Dear colleague,

When velocity Verlet carries two atoms through a head-on collision, the computed energy at closest approach is too high by the leading relative amount (v Δt/a)²/48. The excess disappears again, to this order, as the atoms separate. Here is the derivation.

**1. Premises and conventions**

Two atoms of masses m₁ and m₂ move on one line under classical, non-relativistic mechanics. Their separation is r > 0, and they interact through

V(r) = V₀ exp(−r/a), with V₀ > 0 and a > 0.

No other force acts. The reduced mass is μ = m₁m₂/(m₁ + m₂), the relative velocity is u = dr/dt (negative on approach), and v > 0 is the relative speed at infinite separation. The energy of relative motion is

E = μv²/2.

I take V₀ > E, so that the atoms turn back at r_c = a ln(V₀/E) > 0, where V = E.

Dividing by μ shortens the formulas. Let W(r) = V(r)/μ, and let f(r) = −dW/dr be the relative acceleration. For the exponential potential

f = W/a and f″ = W/a³, (1)

where primes mean derivatives with respect to r. The energy per reduced mass is e = u²/2 + W(r), which equals v²/2 on the exact trajectory.

One velocity Verlet step of fixed length Δt takes (r, u) to (r₁, u₁):

r₁ = r + u Δt + f Δt²/2,
u₁ = u + (f + f₁) Δt/2, with f₁ = f(r₁). (2)

The program applies this rule to each atom. The rule is linear in positions, velocities and accelerations, so subtracting the two atoms' updates gives (2), with relative acceleration −V′/μ. The forces are equal and opposite, so the centre-of-mass velocity stays constant. The whole energy error therefore sits in the relative motion, and "relative amount" below means the error divided by E.

**2. The energy change in one step**

Write d = r₁ − r for the displacement in one step. From the first line of (2), u = d/Δt − f Δt/2. The mean of the old and new velocities is then

(u + u₁)/2 = u + (f + f₁) Δt/4 = d/Δt + (f₁ − f) Δt/4.

The kinetic part changes by (u₁² − u²)/2 = (u₁ − u)(u₁ + u)/2. Inserting u₁ − u = (f + f₁) Δt/2 gives

(u₁² − u²)/2 = d (f + f₁)/2 + Δt² (f₁² − f²)/8.

The potential part changes by W(r₁) − W(r) = −∫ f dr, taken from r to r₁. Together,

e₁ − e = [d (f + f₁)/2 − ∫ f dr] + Δt² (f₁² − f²)/8. (3)

No expansion has been made so far. The square bracket is the error of the trapezoidal rule for the integral of f. For a twice continuously differentiable f it equals d³ f″(ξ)/12, with some ξ between r and r₁.

**3. Summing over the steps**

Start at a finite separation R with the inward velocity that makes e = v²/2, and add (3) over all steps up to a chosen point of the trajectory. The last term of (3) telescopes:

e − v²/2 = Δt² [f² − f(R)²]/8 + Σ d³ f″(ξ)/12. (4)

On a fixed time interval with a smooth force, velocity Verlet converges to the exact trajectory with errors of order Δt² in r and u. Hence d = u Δt + O(Δt²) and ξ = r + O(Δt), with r and u now taken from the exact trajectory. Each term of the sum is u³ f″(r) Δt³/12 + O(Δt⁴). The number of terms grows as 1/Δt, so

Σ d³ f″(ξ)/12 = (Δt²/12) ∫ u³ f″ dt + O(Δt³) = (Δt²/12) ∫ u² f″ dr + O(Δt³). (5)

The last form uses u dt = dr, and the integral follows the path from R to the chosen point.

**4. The integral for the exponential potential**

On the exact trajectory u² = v² − 2W. From (1), f″ dr = W dr/a³, and dW = −W dr/a turns this into −dW/a². Now let R go to infinity in the coefficient of Δt², so that W starts from zero. On the way in,

∫ u² f″ dr = −(1/a²) ∫₀^W (v² − 2W′) dW′ = −(v²W − W²)/a²,

where W′ is here the integration variable. With f² = W²/a², equations (4) and (5) give

e − v²/2 = (Δt²/a²) [W²/8 − (v²W − W²)/12]
= (Δt²/a²) [5W²/24 − v²W/12], to order Δt².

Let w = V/E = 2W/v² be the fraction of the energy stored in the potential. Substituting W = wv²/2 and dividing by v²/2 gives the relative energy error

δ(w) = (1/48) (v Δt/a)² (5w² − 4w). (6)

**5. Closest approach**

The smallest computed separation need not fall at the exact turning point. Some grid time lies within Δt/2 of the exact turning time, and there the exact separation exceeds r_c by O(Δt²), because u vanishes at the turning point. The computed separations differ from the exact ones by O(Δt²) as well. The smallest computed separation therefore belongs to a point with w = 1 + O(Δt²), and this shift changes (6) at order Δt⁴. Setting w = 1 gives

**δ_c = (1/48) (v Δt/a)².** (7)

The sign is positive. The two contributions, as fractions of E, are +(1/16)(v Δt/a)² from the telescoped term and −(1/24)(v Δt/a)² from the trapezoidal errors. Their sum is (7).

**6. The way in and the way out**

Equation (6) also shows what your energy log does before the turning point. The error is negative for 0 < w < 4/5, with its minimum −(1/60)(v Δt/a)² at w = 2/5. It crosses zero at w = 4/5 and then rises to (7) at w = 1.

The total error first dips below zero and turns positive only near closest approach, where the telescoped term outweighs the trapezoidal errors. The figure shows δ(w) from (6) and these two contributions against w, all divided by (v Δt/a)², so that no particular speed, step or screening length enters.

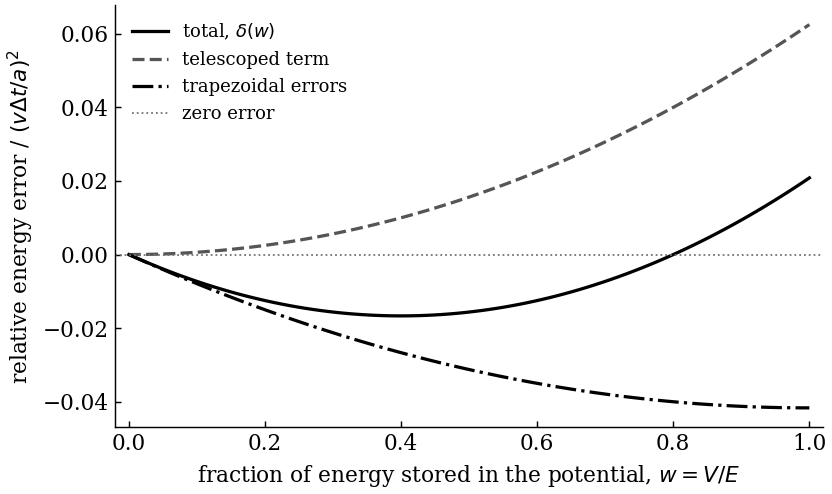

On the way out, u² is the same function of r as on the way in, while dr has the opposite sign. The path integral in (5) therefore undoes, position by position, what it accumulated on approach. The telescoped term depends on position alone. Equation (6) thus holds on both legs, and δ returns to zero as w → 0. A comparison of the energies long before and long after the collision does not reveal the Δt² error made in between.

If you want |δ_c| to equal a chosen tolerance η, the leading-order result (7) gives the step

Δt = (a/v) √(48η).

The strength V₀ does not appear.

**7. Illustration: arsenic on silicon**

Take an As atom of mass 74.92 amu and laboratory energy 1000 eV, striking a free Si atom of mass 28.09 amu at rest. The screening length is a = 0.015 nm, the chosen time step is Δt = 0.05 fs, and the strength V₀ = 5000 eV is an assumed parameter. The numbers below belong to this model potential.

Since the target is at rest, the relative speed is that of the incoming atom:

v = √(2E_lab/m_As) = 0.0508 nm/fs.

The energy of relative motion is

E = E_lab m_Si/(m_As + m_Si) = 273 eV.

This is below V₀, as required, and the turning point lies at r_c = 0.0436 nm. In one step at the initial speed the atoms cover the fraction

v Δt/a = 0.169

of the screening length. Equation (7) then gives the leading relative error

δ_c = (0.169)²/48 = 5.96 × 10⁻⁴,

which is an energy excess of δ_c E = 0.163 eV at closest approach.